\section*{From supply-limited to solubility-limited doping}

A planar boron source faces a silicon wafer across a gap $L$ at temperature $T$. Its vapour, a dilute ideal gas with $n$ boron atoms per molecule, diffuses steadily through a stagnant carrier gas with diffusivity $D_g$. The partial pressure falls linearly from $p_s$ at the source to zero at the absorbing wafer, so Fick's law gives the atom flux
\begin{equation}
J=\frac{nD_gp_s}{k_BTL}.
\end{equation}
The silicon fills $x>0$, starts undoped and obeys $\partial_tC=D\,\partial_x^2C$ with constant $D$. It takes up all of $J$ until its surface concentration $C_s$ reaches the solubility $C_{\rm sol}$. Afterwards $C_s=C_{\rm sol}$, and the surplus stays outside the silicon.

\subsection*{One basis function}

Represent the profile by one shape with adjustable height and depth:
\begin{equation}
C=C_s f(x/\delta),\qquad f(z)=e^{-z^2}-\sqrt{\pi}\,z\,\mathrm{erfc}\,z.
\end{equation}
The dose is $Q=\int_0^\infty C\,dx=\sqrt{\pi}\,C_s\delta/4$, and the first moment is $M=\int_0^\infty xC\,dx=C_s\delta^2/6$. Eliminating $\delta$, and integrating $x$ times the diffusion equation by parts, gives
\begin{equation}
M=\frac{8Q^2}{3\pi C_s},\qquad \frac{dM}{dt}=DC_s. \label{eq:moment}
\end{equation}

\emph{Predict: while $Q=Jt$, does $C_s$ also rise linearly?}

Multiplying the two relations and integrating gives $M^2=16DJ^2t^3/(9\pi)$. Hence
\begin{equation}
C_s=2J\sqrt{\frac{t}{\pi D}},\qquad \delta=2\sqrt{Dt}.
\end{equation}
The height and the depth each grow as $\sqrt t$. Substitution shows that this profile satisfies the diffusion equation and $-D\,\partial_xC=J$ at $x=0$. The model therefore gives the exact time at which $C_s=C_{\rm sol}$:
\begin{equation}
t^*=\frac{\pi DC_{\rm sol}^2}{4J^2}.
\end{equation}

\emph{Predict: with $C_s$ pinned, which power of $Q$ grows at a constant rate?}

Equation~\eqref{eq:moment} now gives $d(Q^2)/dt=3\pi DC_{\rm sol}^2/8=3J^2t^*/2$. With $u=t/t^*\ge1$, the model dose is
\begin{equation}
Q_1=Jt^*\sqrt{\frac{3u-1}{2}}. \label{eq:model}
\end{equation}

\subsection*{Comparison with the general solution}

Now leave the shape free. A unit step in $C_s$ produces the profile $\mathrm{erfc}(x/2\sqrt{Dt})$ and the dose $2\sqrt{Dt/\pi}$. Superposing steps (Duhamel's principle) for $C_s(\tau)=C_{\rm sol}\min(1,\sqrt{\tau/t^*})$ gives, for $u\ge1$,
\begin{equation}
Q=\sqrt{\frac{D}{\pi}}\int_0^t\frac{C_s(\tau)\,d\tau}{\sqrt{t-\tau}}
=\frac{2Jt^*}{\pi}\left[u\arcsin\frac{1}{\sqrt u}+\sqrt{u-1}\right]. \label{eq:full}
\end{equation}
The uptake $dQ/dt=(2J/\pi)\arcsin(1/\sqrt u)$ does not exceed $J$, so the supply can keep the surface saturated.

\emph{Predict: does $J$ survive in the dose at long times?}

For $u\to\infty$ the bracket approaches $2\sqrt u$, and $J$ cancels:
\begin{equation}
Q\simeq2C_{\rm sol}\sqrt{Dt/\pi}.
\end{equation}
The dose is thus linear in $t$ up to $t^*$ and approaches the $\sqrt t$ law for $t\gg t^*$. The single shape reproduces this exponent, with $Q_1/Q\to\pi\sqrt{3/32}=0.962$.

The plot below shows the dose in units of $Jt^*$ against $u=t/t^*$, a form in which no parameter remains. The general solution follows the supply line $Jt$ up to $u=1$, then bends away and approaches the $\sqrt t$ law from below. The single shape is exact up to $u=1$ and falls only slightly short afterwards.

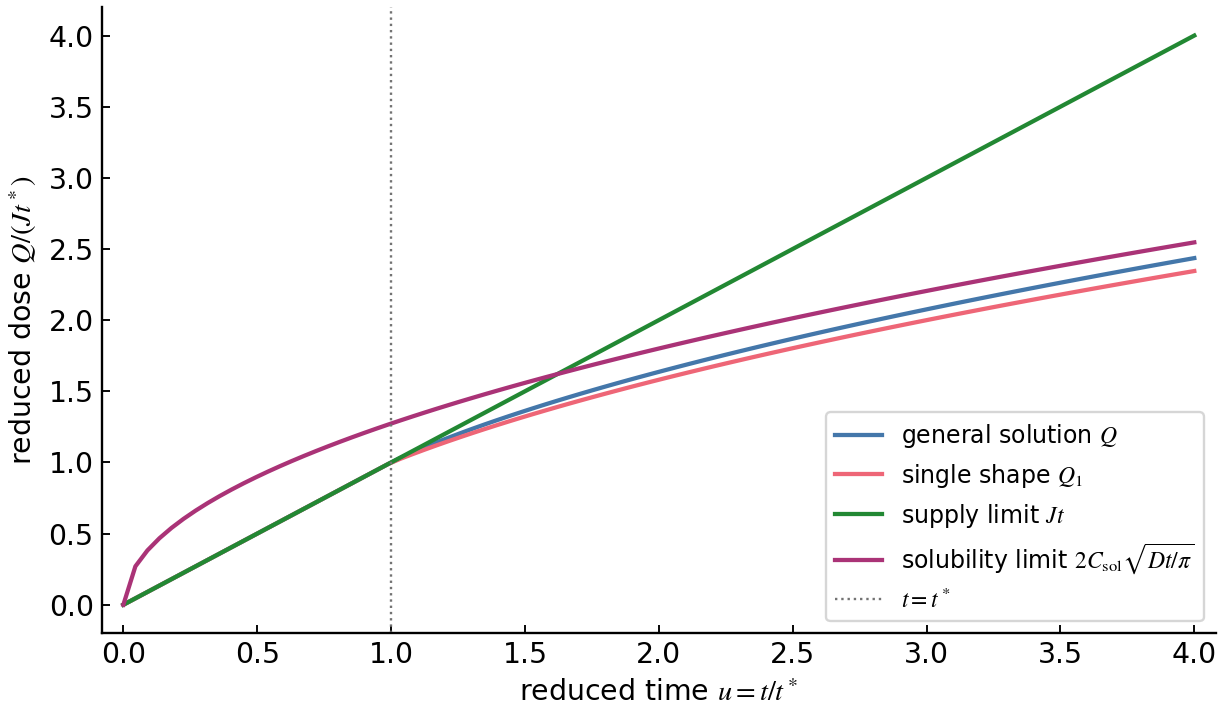

\subsection*{Lowering the furnace pressure}

Take $T=1200$~K and $L=3$~mm. For a model source and wafer assume $n=2$, $p_s=1 \times 10^{-4}$~Pa, $D=2 \times 10^{-15}$~cm$^2$/s and $C_{\rm sol}=1 \times 10^{20}$~cm$^{-3}$. Assume also $D_g=2$~cm$^2$/s at total pressure $P=100$~kPa, with $D_g\propto1/P$ and $p_s$ independent of $P$.

\emph{Predict: does lowering $P$ tenfold raise the dose of a $1200$~s run tenfold?}

At $100$~kPa, $J=8.05 \times 10^{10}$~cm$^{-2}$\,s$^{-1}$ and $t^*=2430$~s. The run ends supply-limited, with $Q=Jt=9.66 \times 10^{13}$~cm$^{-2}$.

Since $J\propto1/P$, the crossover time scales as $P^2$ and falls to $24.3$~s at $10$~kPa. This run ends solubility-limited: Eq.~\eqref{eq:model} gives $1.68 \times 10^{14}$~cm$^{-2}$ and Eq.~\eqref{eq:full} gives $1.74 \times 10^{14}$~cm$^{-2}$. By the latter, ten times the supply multiplies the dose by $1.80$.